Dear colleague,

The one-photon J = 0 to J = 0 clock line in strontium has zero amplitude if the nucleus has no spin and no static field is present. Its strength is therefore set by whatever breaks these conditions. The zero follows from an average over the symmetry group; the scaling laws that replace it follow from the resulting selection rules together with a model Hamiltonian.

Let a compact group act by unitary operators U(g). Let the states |a,r⟩ and |b,s⟩ and the operators O_q carry the unitary irreducible representations Γ_a, Γ_b and Γ_O, in the convention U|b,s⟩ = Σ |b,s′⟩Γ_b(g)_s′s and U O_q U† = Σ O_q′ Γ_O(g)_q′q, summed over the primed index. Collect the elements ⟨a,r|O_q|b,s⟩ in a row vector M. Inserting U†U on both sides of O_q gives M = M R(g), where R = Γ_a* ⊗ Γ_O ⊗ Γ_b and the star means complex conjugation. Now average with the invariant (Haar) measure of total weight 1:

M = M P,   P = ∫ R(g) dg.   (1)

Invariance of the measure gives R(g)P = P R(g) = P, hence P² = P, so P projects onto the invariant vectors. Its trace n counts how often R contains the trivial representation. If n = 0, every element vanishes. If n = 1, symmetry fixes M up to a single factor.

For rotations, taken as SU(2), the characters are χ_j(θ) = sin[(2j+1)θ/2]/sin(θ/2), and the measure on the rotation angle is sin²(θ/2) dθ/π for 0 ≤ θ ≤ 2π. The characters are real and orthonormal, and χ_k χ_j is the sum of the χ_l from l = |j − k| to j + k in unit steps. For an operator of rank k between angular momenta j and j′, therefore,

n = (1/π) ∫ χ_j′ χ_k χ_j sin²(θ/2) dθ   (2)

equals 1 if |j − j′| ≤ k ≤ j + j′ and j + j′ + k is an integer, and 0 otherwise.

For a scalar, k = 0, this forces j′ = j. The unit matrix in the projection m is invariant and n = 1, so a scalar is diagonal in j and m, with elements independent of m. It may still connect different multiplets of equal j. For a vector V inside one multiplet with j > 0, again n = 1, and J is itself a nonzero vector operator, so V = λJ there. Since J does not lead out of the multiplet, ⟨J·V⟩ = λħ²j(j+1). Eliminating λ gives the projection theorem:

⟨j,m′|V|j,m⟩ = ⟨J·V⟩ ⟨j,m′|J|j,m⟩ / [ħ²j(j+1)].   (3)

For j = 0 we have n = 0, and V vanishes inside the level.

Now take your line, with a spinless nucleus fixed at the origin. For a photon along z with wave number κ and transverse polarization ê, the transition operator is the integral of the electronic current density against ê exp(iκz). If ê is circular, a rotation by φ about z multiplies this operator by exp(±iφ) and leaves both J = 0 states unchanged. The average over φ is zero, and every transverse polarization is a combination of the two circular ones. No expansion in κ was made, so the amplitude vanishes at any ratio of atomic size to wavelength: no higher multipole opens the line.

To see what does open it, I use a model atom of the strontium type. All its parameters are assumed, and the numbers below belong to the model. It has an even-parity ground state with L = S = J = 0 at fixed energy, and an odd-parity triplet with L = S = 1. From here on angular momenta are in units of ħ, and one letter serves for an operator and its quantum number. The triplet Hamiltonian is

H = A(L·S + 2) + μ_B B(L_z + 2S_z) + C I·S,   (4)

where B ≥ 0 is a field along z, μ_B the Bohr magneton and I the nuclear spin. For B = C = 0 the levels J = 0, 1, 2 lie at AJ(J+1)/2. The first is the upper clock state, ħω₀ above the ground state. By (2), the electric dipole can connect the ground state to J = 1 but to neither other level. I give its z component an effective element d between the ground state and J = 1, m = 0.

The probe is polarized along z, with amplitude E and intensity ε₀cE²/2, and is treated to lowest order, dE ≪ A. It changes the transition energy by −ΔαE²/4, where Δα is the nonresonant polarizability of the upper clock state minus that of the ground state.

I assume A/h = 6 THz, a wavelength 2πc/ω₀ = 700 nm, d = 0.1 ea₀ and Δα = 300 × 4πε₀a₀³, with e the elementary charge and a₀ the Bohr radius. For the atom with nuclear spin I assume I = 4.5 and C/h = 500 MHz.

The six energies A, μ_B B, C, dE, ΔαE² and ħω₀ leave five independent ratios, which I choose as

x = μ_B B/A,   C/A,   dE/A,   η = √(AΔα)/d,   ζ = A/(ħω₀).

The eigenvalues of H are thus A times functions of x, C/A and I. The model has η = 5.23 and ζ = 0.0140. Its unit of field is B_A = A/μ_B = 429 T. Its unit of decay rate, from the golden rule for an electric dipole, is γ₀ = ω₀³d²/(3πε₀ħc³) = 5.91 × 10⁴ s⁻¹.

Take the magnetic field first, with no nuclear spin. Because L = S, we have J·S = J²/2, so (3) replaces S by J/2 inside J = 1 and J = 2. Their linear Zeeman shifts are (3/2)μ_B Bm, while J = 0 has none. The line opens through the elements between different J, which (3) does not cover.

The field conserves m, so we need the m = 0 states |m_L,m_S⟩ = |1,−1⟩, |0,0⟩, |−1,1⟩. In this basis L·S has the diagonal (−1, 0, −1) and elements 1 between neighbours. Its eigenvectors for J = 0, 1, 2 are (1, −1, 1)/√3, (−1, 0, 1)/√2 and (1, 2, 1)/√6. Here L_z + 2S_z equals S_z, with diagonal (−1, 0, 1). It couples J = 0 to J = 1 with element √(2/3), couples J = 1 to J = 2 with element 1/√3, and has no other elements.

Write the energy of the clock level, the lowest with m = 0, as −Aδ. The secular equation becomes

x² = δ(1 + δ)(3 + δ)/(2 + δ).   (5)

The right side rises monotonically from zero for δ ≥ 0, so there is one positive root. The eigenvector's amplitudes c_J obey c₀/c₁ = −√(2/3) x/δ and c₂/c₁ = −x/[√3(3 + δ)]. Normalization then gives the weight w = c₁² of J = 1:

1/w = 1 + 2x²/(3δ²) + x²/[3(3 + δ)²].   (6)

The line now has the dipole d√w and the frequency ω₀(1 − ζδ). For ζδ < 1, its Rabi frequency and its rate of dipole decay to the ground state are

Ω = √w dE/ħ,   γ = wγ₀(1 − ζδ)³.   (7)

For x ≪ 1, equation (5) reads x² = (3/2)δ(1 + 5δ/6 + …). Inverting it and substituting in (6) and (7), I find

δ = (2/3)x² [1 − (5/9)x² + …],
w = (2/3)x² [1 − (16/9)x² + …],
γ = (2/3)x²γ₀ [1 − (16/9 + 2ζ)x² + …].   (8)

So Ω grows as B, while the shift and the decay rate grow as B². The shift is −21.8 Hz/mT² times B². At 1 mT you would have w = 3.63 × 10⁻¹² and γ = 2.14 × 10⁻⁷ s⁻¹, with a relative correction to w of magnitude 9.7 × 10⁻¹².

For x ≫ 1, rewrite (5) as x² = (1 + δ)² − 2 + 2/(2 + δ). Solving for δ and inserting it in (6), where the terms in 1/x cancel, gives

δ = x − 1 + 1/x + …,   w = 1/2 − 1/x² + ….   (9)

The shift turns linear and the dipole saturates at d/√2, because the state tends to |1,−1⟩, which has weight 1/2 in J = 1. The leading forms of w in (8) and (9) meet at x = √3/2, which puts the crossover at 371 T. Solving (5) to (7) without expansion gives, across this crossover:

x = 0.1, B = 42.9 T:   δ = 0.00663,   w = 0.00655,   γ = 387 s⁻¹
x = 1, B = 429 T:   δ = 0.481,   w = 0.256,   γ = 1.48 × 10⁴ s⁻¹
x = 10, B = 4290 T:   δ = 9.09,   w = 0.491,   γ = 1.93 × 10⁴ s⁻¹

Your second control is the probe. For x ≪ 1 the transition energy falls by the sum of W_B = (2/3)Ax² and W_E = ΔαE²/4. The polarizability tensor has parts of rank 0, 1 and 2, and (2) removes the last two in a J = 0 state. Turning the polarization therefore leaves W_E unchanged at this order. It does reduce Ω, since the m = 0 level is driven by the z component of the probe, so polarization along z is the best choice.

From (7) and (8), √(W_B W_E) = ηħΩ/2: a given Rabi frequency fixes the product of the two shifts. With y = √(W_E/W_B), which is proportional to E/B, the total shift Δω of the angular frequency obeys

|Δω|/Ω = (η/2)(y + 1/y).   (10)

For y ≪ 1 the Zeeman shift dominates, and the ratio is η/(2y) with relative correction y². For y ≫ 1 the light shift dominates, and the ratio is ηy/2 with relative correction 1/y². The crossover y = 1 is also the minimum, so in this regime no choice of field and intensity brings the shift below ηΩ.

At 1 mT and 100 mW/cm², where dE/A = 1.9 × 10⁻⁷, the model gives Ω/2π = 2.12 Hz and a light shift of −1.41 Hz. Here y = 0.254, and the crossover lies at 1.55 W/cm². If you want Ω/2π = 1 Hz with the least shift, set W_B = W_E = ηħΩ/2. That means 0.347 mT and 186 mW/cm², with a total shift of −5.23 Hz.

Now give the nucleus its spin. At B = 0 the conserved angular momentum is F = J + I. Both clock states have F = I, and (2) admits k = 1 as soon as I ≥ 1/2. The perturbation in (4) can be written μ_B BJ_z + K·S, with K = μ_B Bẑ + C I, and J_z annihilates the J = 0 state |0⟩. By (2), S takes |0⟩ into J = 1 with a single constant, which we found above: S_i|0⟩ = √(2/3)|i⟩, where |i⟩ are the orthonormal Cartesian states of J = 1.

Let m now denote the nuclear projection; conservation of F_z keeps clock states of different m from mixing. For x ≪ 1 and C√(I(I+1)) ≪ A, first-order perturbation theory adds −√(2/3) Σ_i |i⟩K_i|m⟩/A to |0⟩|m⟩. The squared norm of this admixture is

w = (2/3)[μ_B²B² + 2μ_B BCm + C²I(I+1)]/A².   (11)

To this order the level shift is −Aw, and the decay rate, summed over polarizations and final nuclear states, is wγ₀. At zero field the weight is w_hf = 1.15 × 10⁻⁷ and the radiative lifetime is 148 s.

The first and last terms of (11) are equal at the crossover field B_hf = C√(I(I+1))/μ_B = 0.178 T. With u = B/B_hf and ρ = m/√(I(I+1)), equation (11) becomes w = w_hf(1 + 2ρu + u²). For u ≪ 1 the nucleus sets the line strength, with relative correction 2ρu. That correction is a linear Zeeman shift −(4/3)(C/A)μ_B Bm, proportional to m as (3) requires in a multiplet with F = I. Its coefficient is −1.56 kHz/mT per unit of m. For u ≫ 1 the spinless result (2/3)x² returns, with relative correction 2ρ/u. This regime has room below B_A, since B_hf/B_A = 4.1 × 10⁻⁴.

Your z-polarized probe picks out the z component of the admixture, so

Ω = √(2/3) |μ_B B + Cm| dE/(ħA).   (12)

At zero field and 100 mW/cm², the components m = ±I have Ω/2π = 340 Hz. For negative m the two mixing amplitudes cancel at B = C|m|/μ_B, which is 0.161 T for m = −I. There this component of the line disappears at first order, while (11) shows that the level still decays, through the other polarizations, at 1/(I + 1) of its zero-field rate.

The weight w levels off at w_hf in weak fields and approaches the spinless law (2/3)x² well above B_hf = 0.178 T. The curves show (11) against B for m = ±I, with I = 4.5, C/h = 500 MHz and A/h = 6 THz. For m = +I the weight rises steadily, while for m = −I it first dips to w_hf/(I + 1) at 0.161 T, where the z component of the admixture cancels.

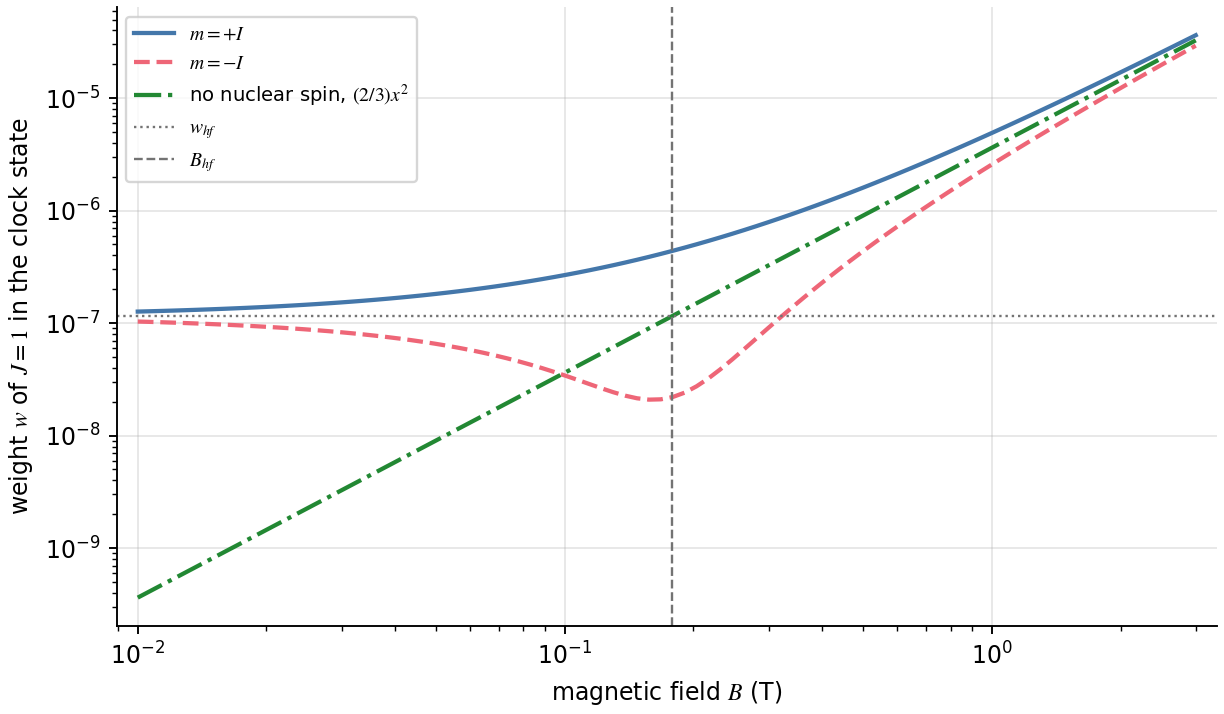

The opposite regime, C ≫ A at B = 0 with I > 1, follows from the projection theorem again. The term C I·S now couples S and I to N = S + I first. Its lowest multiplet has N = I − 1 and I·S = −(I + 1). Inside it S·N = 1 − I, so (3) replaces the vector S by the vector N times −1/I. In the level F = I we have L·N = I − 1, hence ⟨L·S⟩ = −(I − 1)/I. To first order in A, the lowest level with F = I thus lies at

−C(I + 1) + A(I + 1)/I.   (13)

Its leading term meets the weak-coupling shift −(2/3)C²I(I+1)/A at C/A = 3/(2I), which is 0.333 for our spin. The model has C/A = 8.3 × 10⁻⁵, far on the weak side.

In the weak regime, then, whether you open the line with a field, a nuclear spin or both, one weight w fixes the decay rate wγ₀ and the mixing shift −Aw/ħ in angular frequency. The ratio of their magnitudes is ħγ₀/A = 1.6 × 10⁻⁹, independent of B, C, I and m: any gain in decay rate comes with a proportional displacement of your line.